Dear colleague,

How does the self-bias of your hydrogen--silane reactor for thin-film silicon respond to a change of amplitude, harmonic mixture, phase or sheath symmetry? Model the discharge as two sheaths in series, fed through a blocking capacitor that holds a constant bias $\eta$. The powered electrode is at $\eta+\phi$, with
\begin{equation}
\phi(p)=V\,[(1-x)\cos p+x\cos(2p+\theta)].
\end{equation}
Here $p$ is the phase of the fundamental, $0\le x\le1$, and the amplitudes $V_1=(1-x)V$ and $V_2=xV$ sum to $V=200$~V.

Neglect floating and bulk voltages, so that the sheath drops $u_p,u_g\ge0$ at the powered and grounded electrodes obey $\eta+\phi=u_g-u_p$. Assume that each sheath collapses to zero when the other reaches its peak, $U_p$ or $U_g$. Then $\eta+\phi_{\max}=U_g$ and $\eta+\phi_{\min}=-U_p$, and with $\varepsilon=U_g/U_p$,
\begin{equation}\label{bias}
\eta=-\frac{\phi_{\max}+\varepsilon\phi_{\min}}{1+\varepsilon}.
\end{equation}

Take a symmetric reactor, $\varepsilon=1$, and $\theta=0$. Now $\phi_{\max}=V$, and $\phi$ is quadratic in $\cos p$. For $x\ge1/5$ the trough lies at $\cos p=-(1-x)/(4x)$, where $\phi_{\min}=-V[x+(1-x)^2/(8x)]$, so
\begin{equation}\label{mix}
\eta=-\frac V4+\frac{V(3x-1)^2}{16x}.
\end{equation}
For $x<1/5$ the trough lies at $p=\pi$, giving $|\eta|=xV<V/5$. The largest magnitude is therefore $V/4$, at $x=1/3$, where $\phi_{\min}=-V/2$ and $\eta=-50$~V. Since $\phi$ averages to zero, the mean sheath drop at a wafer on the grounded electrode is smaller by $|\eta|$ than at the powered electrode. Each change below starts from this optimum and holds the other parameters fixed.

\emph{Raise the amplitude.} Crest and trough both scale with $V$, so the bias must grow more negative in proportion. At $V=240$~V, equation~\eqref{mix} gives $\eta=-60$~V.

\emph{Shift the mixture.} The crest stays at $V$, while the trough is shallowest at the optimum, so a shift either way must reduce $|\eta|$. By equation~\eqref{mix} the loss is of second order in $x-1/3$. At $x=1/4$ you lose $V/64$, leaving $\eta=-46.9$~V; equal amplitudes lose $V/32$, leaving $-43.8$~V.

\emph{Detune the phase.} The optimal waveform has two equal troughs, at $p=2\pi/3$ and $4\pi/3$. A small $\theta$ lifts one and deepens the other. The deeper one counts, so expect $|\eta|$ to fall at first order for either sign of $\theta$. The slope $d\phi/dp\propto\sin p+\sin(2p+\theta)$ vanishes at $p=(2\pi k-\theta)/3$, with integer $k$, where $\phi=V\cos p$, and at $p=\pi-\theta$, where $|\phi|\le V/3$. For $|\theta|\le\pi$ the extremes are thus $V\cos(\theta/3)$ and $V\cos[(2\pi+|\theta|)/3]$, and equation~\eqref{bias} gives
\begin{equation}
\eta=-\frac V2\cos\frac{\pi+|\theta|}{3}.
\end{equation}
The initial loss is $V/(4\sqrt3)=28.9$~V per radian, and $\theta=\pm0.2$~rad leaves $\eta=-44.1$~V. The bias vanishes at $\theta=\pi/2$ and reverses to $+50$~V at $\theta=\pi$.

\emph{Unbalance the sheaths.} Let $\varepsilon$ fall to an assumed model value of 0.9, independent of $x$. The peaks still add to $\phi_{\max}-\phi_{\min}=V+V/2$, but the powered sheath takes a larger share, so $\eta=V/2-U_p$ must become more negative. Equation~\eqref{bias} gives
\begin{equation}
\eta=-\frac{V(2-\varepsilon)}{2(1+\varepsilon)}=-57.9\ \mathrm{V},
\end{equation}
a gain of 7.89~V in magnitude. You need not retune the mixture: with the crest fixed, the most negative bias still requires the shallowest trough, at $x=1/3$.

Compared with the symmetric reactor at $V=200$~V, both raising the amplitude to 240~V and lowering $\varepsilon$ to 0.9 deepen the minimum of $\eta$, plotted here against $x$ at $\theta=0$. The minimum moves from $-50$~V to $-60$~V and $-57.9$~V, respectively, but stays at $x=1/3$. Toward a single frequency, $x=0$ or $x=1$, only the unbalanced sheaths keep a bias.

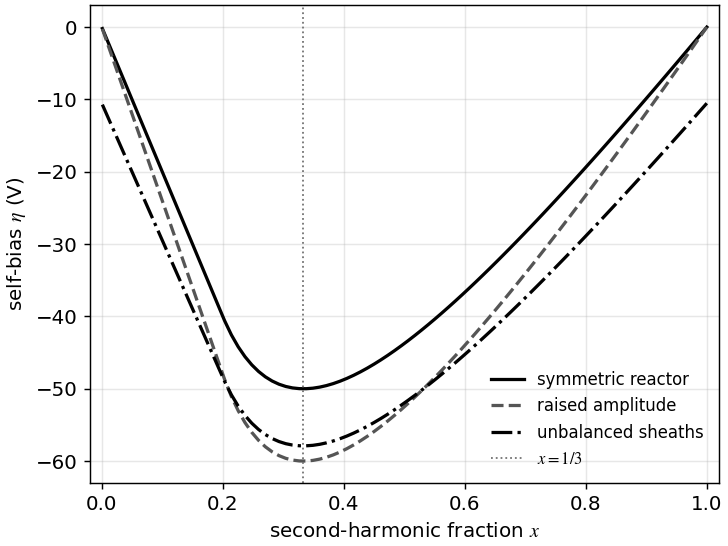

Best wishes